## The large-frequency assumption in the $1/\omega$ tail of the self-energy

### Conventions and the assumption

Consider one orbital of bare energy $h$ whose Green's function does not mix with those of other orbitals, and set $\hbar=1$, so that frequencies are energies. At a complex frequency $z$ the spectral representation and the Dyson equation read

$$G(z)=\int\frac{A(\omega)}{z-\omega}\,d\omega=\frac{1}{z-h-\Sigma(z)}. \tag{1}$$

Retarded functions are the values at $z=\omega+i0$. The spectral function $A$ includes electron removal and addition, is non-negative and has unit weight. We take all its moments $M_n=\int\omega^nA(\omega)\,d\omega$ to be finite and its variance to be non-zero. The first two moments give the tail of the self-energy,

$$\Sigma(z)=(M_1-h)+\frac{M_2-M_1^2}{z}+\dots \tag{2}$$

Using Eq. (2) at a finite frequency rests on an assumption: $z$ lies so far from the spectrum that the terms indicated by the dots can be dropped.

### Where the assumption enters

Measure frequencies from the centroid of $A$, with $x=z-M_1$ and $y=\omega-M_1$, and define the central moments $\mu_n=\int y^nA\,d\omega$. Then $\mu_0=1$, $\mu_1=0$ and $\mu_2=M_2-M_1^2$. The kernel of Eq. (1) obeys the identity

$$\frac{1}{x-y}=\sum_{n=0}^{N}\frac{y^n}{x^{n+1}}+\frac{y^{N+1}}{x^{N+1}(x-y)}. \tag{3}$$

After integration with $A$, the modulus of the last term is at most $\int|y|^{N+1}A\,d\omega/(|x|^{N+1}d_A)$, where $d_A$ is the distance from $z$ to the support of $A$. Let $x$ go to infinity along a ray on which $d_A$ stays above a fixed fraction of $|x|$. Every non-real ray qualifies, and so does the positive real axis if the spectrum is bounded above. The remainder is then $O(x^{-N-2})$.

The assumption enters when the sum is stopped at $N=2$, which treats $|y/x|$ as small wherever $A$ has weight. This leaves $G\simeq 1/x+\mu_2/x^3$, hence $1/G\simeq x-\mu_2/x$ and

$$\Sigma\simeq\Sigma_\infty+\frac{\mu_2}{x},\qquad \Sigma_\infty=M_1-h.$$

Since $1/x=1/z+O(z^{-2})$, this is Eq. (2). Below, "the tail" means the term $\mu_2/x$, which does not depend on the choice of energy zero.

### The first correction

Keep the terms up to $N=4$:

$$G=\frac1x\left[1+\frac{\mu_2}{x^2}+\frac{\mu_3}{x^3}+\frac{\mu_4}{x^4}+O(x^{-5})\right].$$

Invert the bracket with $(1+p)^{-1}=1-p+p^2-\dots$, where $p^2$ contributes $\mu_2^2/x^4$ at this order. Inserting the result in $\Sigma=z-h-1/G$ gives

$$\Sigma=\Sigma_\infty+\frac{\mu_2}{x}+\frac{\mu_3}{x^2}+\frac{\mu_4-\mu_2^2}{x^3}+O(x^{-4}). \tag{4}$$

The first correction is $\mu_3/x^2$. It comes from the asymmetry of $A$ about its centroid.

The coefficients in Eq. (4) are moments of the self-energy's own spectrum. For $\operatorname{Im}z>0$ the Cauchy–Schwarz inequality gives

$$|G|^2\le\int\frac{A(\omega)}{|z-\omega|^2}\,d\omega=-\frac{\operatorname{Im}G}{\operatorname{Im}z}.$$

The integral is positive, so $G$ has no zero in the upper half-plane and $\Sigma$ is analytic there. Moreover $\operatorname{Im}(1/G)=-\operatorname{Im}G/|G|^2\ge\operatorname{Im}z$, so that $\operatorname{Im}\Sigma\le0$. By the Hamburger–Nevanlinna theorem, a function with these properties and the expansion (4) has the representation

$$\Sigma=\Sigma_\infty+\int\frac{B(y)}{x-y}\,dy,\qquad B(y)=-\frac1\pi\operatorname{Im}\Sigma(M_1+y+i0)\ge0, \tag{5}$$

and the expansion coefficients are the moments of $B$. The total weight, centroid $\bar y$ and variance $s^2$ of $B$ are therefore

$$\int B\,dy=\mu_2,\qquad \bar y=\frac{\mu_3}{\mu_2},\qquad s^2=\frac{\mu_4-\mu_2^2}{\mu_2}-\bar y^2. \tag{6}$$

The first relation equates the weight of $-\operatorname{Im}\Sigma/\pi$ to the variance of $A$. It follows from the limit $x\to\infty$ and receives no correction from the higher terms. What the tail assumes at finite $x$ is that all this weight may be placed at $y=0$. The first correction accounts for its centroid being at $\bar y$, and its ratio to the tail is

$$\frac{\mu_3/x^2}{\mu_2/x}=\frac{\bar y}{x}. \tag{7}$$

If the expansion is written in powers of $1/z$, as in Eq. (2), the next term is $\mu_2(M_1+\bar y)/z^2$ and contains the energy zero through $M_1$.

### A one-pole form and its remainder

For $\mu_3\ne0$ the sum $\mu_2/x+\mu_3/x^2$ has a double pole at $x=0$. Near that pole its imaginary part takes both signs in the upper half-plane, so it is not of the form (5). Expanding about the centroid of $B$ avoids this. Apply Eq. (3) with $N=1$ to the variables $x-\bar y$ and $y-\bar y$, and integrate with $B$. The linear term vanishes, leaving

$$\Sigma=\Sigma_\infty+\frac{\mu_2}{x-\bar y}+R,\qquad R=\frac{1}{(x-\bar y)^2}\int\frac{(y-\bar y)^2B(y)}{x-y}\,dy. \tag{8}$$

The single pole has a positive residue and reproduces both the tail and the first correction. With $d_B$ the distance from $x$ to the support of $B$, the remainder obeys

$$|R|\le\frac{\mu_2\,s^2}{|x-\bar y|^2\,d_B}. \tag{9}$$

For an isolated Hubbard site with repulsion $U$ and opposite-spin occupation $0<n<1$, $A$ has weight $1-n$ at $h$ and weight $n$ at $h+U$. Its moments give $\Sigma_\infty=Un$, $\mu_2=U^2n(1-n)$, $\bar y=U(1-2n)$ and $s=0$. Hence $R=0$ and

$$\Sigma=Un+\frac{U^2n(1-n)}{z-h-U(1-n)}.$$

The correction to the tail vanishes for this site at $n=1/2$, where the spectrum is symmetric.

### A core level coupled to a plasmon

Model an Al core level as one spin orbital, with annihilation operator $c$, coupled to one undamped, dispersionless plasmon mode $b$ of energy $\Omega$ = 15 eV. The hole neither moves nor decays, and it couples linearly to the mode:

$$H=h\,c^\dagger c+\Omega\,b^\dagger b+g\,(1-c^\dagger c)(b+b^\dagger).$$

We assume a coupling $g$ = 10 eV, so that $a=g^2/\Omega^2$ = 0.444. Numbers that depend on $g$ are properties of this model. The temperature is zero, and the initial state has the level filled, no plasmon and energy $h$.

Since the level is full, $A$ has no addition part. With the hole present the Hamiltonian is

$$\Omega\,(b^\dagger+g/\Omega)(b+g/\Omega)-a\Omega,$$

with eigenvalues $(k-a)\Omega$ for $k=0,1,2,\dots$ The initial plasmon vacuum is a coherent state of the shifted operator $b+g/\Omega$ with amplitude $g/\Omega$, so its squared overlaps with these eigenstates form a Poisson distribution of mean $a$. A removal line lies at the initial energy minus the final energy, which gives

$$A(\omega)=\sum_{k=0}^\infty p_k\,\delta(\omega-h-y_k),\qquad p_k=e^{-a}\frac{a^k}{k!},\qquad y_k=(a-k)\Omega. \tag{10}$$

The main line, $k=0$, lies at $a\Omega$ above $h$, and the satellites follow below it at spacing $\Omega$. Because $k$ has mean $a$, the centroid is $M_1=h$. Thus $\Sigma_\infty=0$ and $x=z-h$.

The second, third and fourth central moments of a Poisson distribution are $a$, $a$ and $a+3a^2$. Multiplying by the corresponding powers of $-\Omega$ gives

$$\mu_2=g^2,\qquad \mu_3=-g^2\Omega,\qquad \mu_4=g^2\Omega^2+3g^4.$$

Equations (4) and (6) become

$$\Sigma=\frac{g^2}{x}-\frac{g^2\Omega}{x^2}+\frac{g^2(\Omega^2+2g^2)}{x^3}+O(x^{-4}),\qquad \bar y=-\Omega,\qquad s^2=2g^2. \tag{11}$$

By Eq. (7), **the first correction is $-\Omega/x$ times the tail, whatever the coupling**. Reducing $g$ narrows the variance of $A$, but it does not reduce this ratio: the weight of $B$ stays centred one plasmon energy below $h$. For the correction to be small the condition is $|x|\gg\Omega$, and the third term adds $|x|^2\gg2g^2$.

### The poles of the self-energy

The full self-energy of the model follows from Eqs. (1) and (10):

$$\Sigma=x-\left[\sum_{k=0}^\infty\frac{p_k}{x-y_k}\right]^{-1}. \tag{12}$$

On the real axis $G$ is positive above the main line and falls monotonically from $+\infty$ to $-\infty$ between neighbouring lines. It therefore has one zero $\eta_j$ in each gap $y_j<\eta_j<y_{j-1}$, for $j=1,2,\dots$ These zeros are the poles of $\Sigma$, with residues $-1/G'(\eta_j)$:

$$B(y)=\sum_{j=1}^\infty r_j\,\delta(y-\eta_j),\qquad r_j=\left[\sum_{k=0}^\infty\frac{p_k}{(\eta_j-y_k)^2}\right]^{-1}.$$

The first three poles lie at −3.53 eV, −21.9 eV and −38.0 eV. They carry 53.5%, 31.7% and 11.7% of the total weight $g^2$ = 100 eV².

The poles continue to $-\infty$, so no finite $|x|$ exceeds every $|\eta_j|$. The moment of $B$ of order $2m$ is at least $r_j\eta_j^{2m}$ for any $j$. Choosing $|\eta_j|>|x|$ shows that the terms of the series in $1/x$ do not tend to zero. The series (11) is thus asymptotic and diverges at every finite $x$, while Eqs. (8) and (9) remain valid away from the poles.

For the chosen coupling all $\eta_j$ are negative. At real $x>0$ each term $r_j/(x-\eta_j)$ is then smaller than $r_j/x$, and the remainder $R$ in Eq. (8) is positive. Together these give

$$\frac{g^2}{x+\Omega}<\Sigma<\frac{g^2}{x},\qquad\text{so that}\qquad 0<\frac{g^2/x}{\Sigma}-1<\frac{\Omega}{x}. \tag{13}$$

On the positive real axis the tail overestimates the self-energy, and the relative size of the first correction is an upper bound on its relative error.

### The size of the correction

The table compares three approximations with Eq. (12) at real frequencies above the main line. Each error is the approximation divided by the full $\Sigma$, minus one.

| $x$ (eV) | Full $\Sigma$ (eV) | $\Omega/x$ (%) | Error of $g^2/x$ (%) | Error of $g^2/x-g^2\Omega/x^2$ (%) | Error of $g^2/(x+\Omega)$ (%) |
|---|---|---|---|---|---|
| 30 | 2.41 | 50 | 38.0 | −31.0 | −7.97 |
| 60 | 1.38 | 25 | 21.2 | −9.12 | −3.06 |
| 150 | 0.610 | 10 | 9.25 | −1.67 | −0.679 |
| 1500 | 0.0660 | 1 | 0.991 | −0.0186 | −0.00863 |

The error of the tail falls to 10% at $x$ = 138 eV. In every row the first correction reduces the magnitude of the error, and the one-pole form reduces it further with the same three moments.

The magnitude of the relative error of each approximation is plotted against real $x$ on logarithmic axes, for $\Omega$ = 15 eV and $g$ = 10 eV. The error of the tail approaches its bound $\Omega/x$ from below, while the errors of the two forms that contain the third moment fall as $1/x^2$ at large $x$. The one-pole form is the most accurate over the whole range, whereas the sum of the tail and the first correction becomes worse than the tail alone near $x=\Omega$, where that sum vanishes.

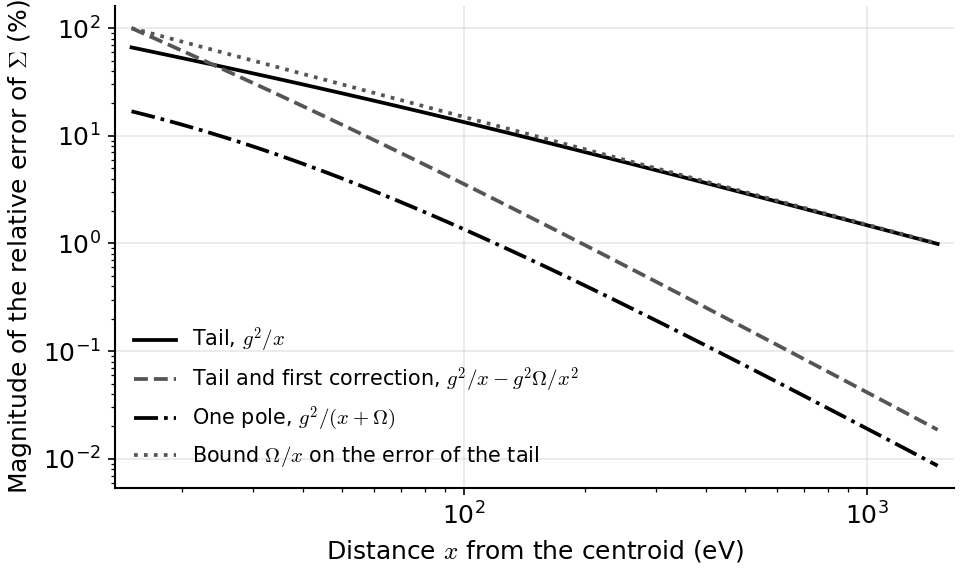

At $x$ = 150 eV the tail is 0.667 eV and the first correction is −66.7 meV. The one-pole form leaves a remainder of 4.14 meV. The bound (9), with $d_B=x-\eta_1$, is 4.78 meV.

The effect of the correction also depends on the direction in the complex plane. On the vertical line $x=i\nu$, with $\nu>0$, Eq. (11) gives

$$\operatorname{Re}\Sigma=\frac{g^2\Omega}{\nu^2}+O(\nu^{-4}),\qquad \operatorname{Im}\Sigma=-\frac{g^2}{\nu}\left[1-\frac{\Omega^2+2g^2}{\nu^2}+O(\nu^{-4})\right].$$

Here the first correction is real and the tail is imaginary. An estimate of the variance from $-\nu\operatorname{Im}\Sigma$ therefore has an error of second order in the inverse frequency, whereas an estimate from $x\Sigma$ on the real axis has one of first order. At a distance of 150 eV from $h$, Eq. (12) makes the former fall short of $g^2$ by 1.77% and the latter by 8.47%.

### Consequence for the quasiparticle

At the main line, $x=a\Omega$, the ratio $\Omega/x$ equals $1/a$ = 2.25. The first correction exceeds the tail there, so the large-frequency assumption does not hold. The effect on the line follows from solving $x=\Sigma(x)$ and evaluating the weight $Z=[1-\Sigma'(x)]^{-1}$.

With the tail alone the roots are $x=\pm g$, each of weight $1/2$. This spectrum has the right variance but no asymmetry. With the one-pole form the equation is $x(x+\Omega)=g^2$, and the upper root and its weight are

$$x_+=\frac{\sqrt{\Omega^2+4g^2}-\Omega}{2},\qquad Z_+=\frac12\left(1+\frac{\Omega}{\sqrt{\Omega^2+4g^2}}\right).$$

For $a\to0$ these become $x_+=a\Omega+O(a^2)$ and $Z_+=1-a+O(a^2)$, which agree to first order with the values $a\Omega$ and $e^{-a}$ from Eq. (10). The third moment thus restores a shift of order $g^2$ and a weight that tends to one, where the tail gives a shift of order $g$ and a weight fixed at $1/2$. For the assumed coupling the results are:

| Self-energy | Main line above $h$ (eV) | Weight |
|---|---|---|
| Tail, $g^2/x$ | 10 | 1/2 |
| One pole, $g^2/(x+\Omega)$ | 5 | 0.800 |
| Full, Eq. (12) | 6.67 | 0.641 |

Including the third moment halves the magnitude of the error in the position of the main line. The error in its weight changes sign and grows in magnitude, from −22.0% to +24.8%. These remaining errors come from the term $R$ in Eq. (8): the one-pole form sets the width of $B$ to zero, whereas that width, $s=\sqrt2\,g$ = 14.1 eV, is more than half the distance $(1+a)\Omega$ = 21.7 eV from the centroid of $B$ to the main line.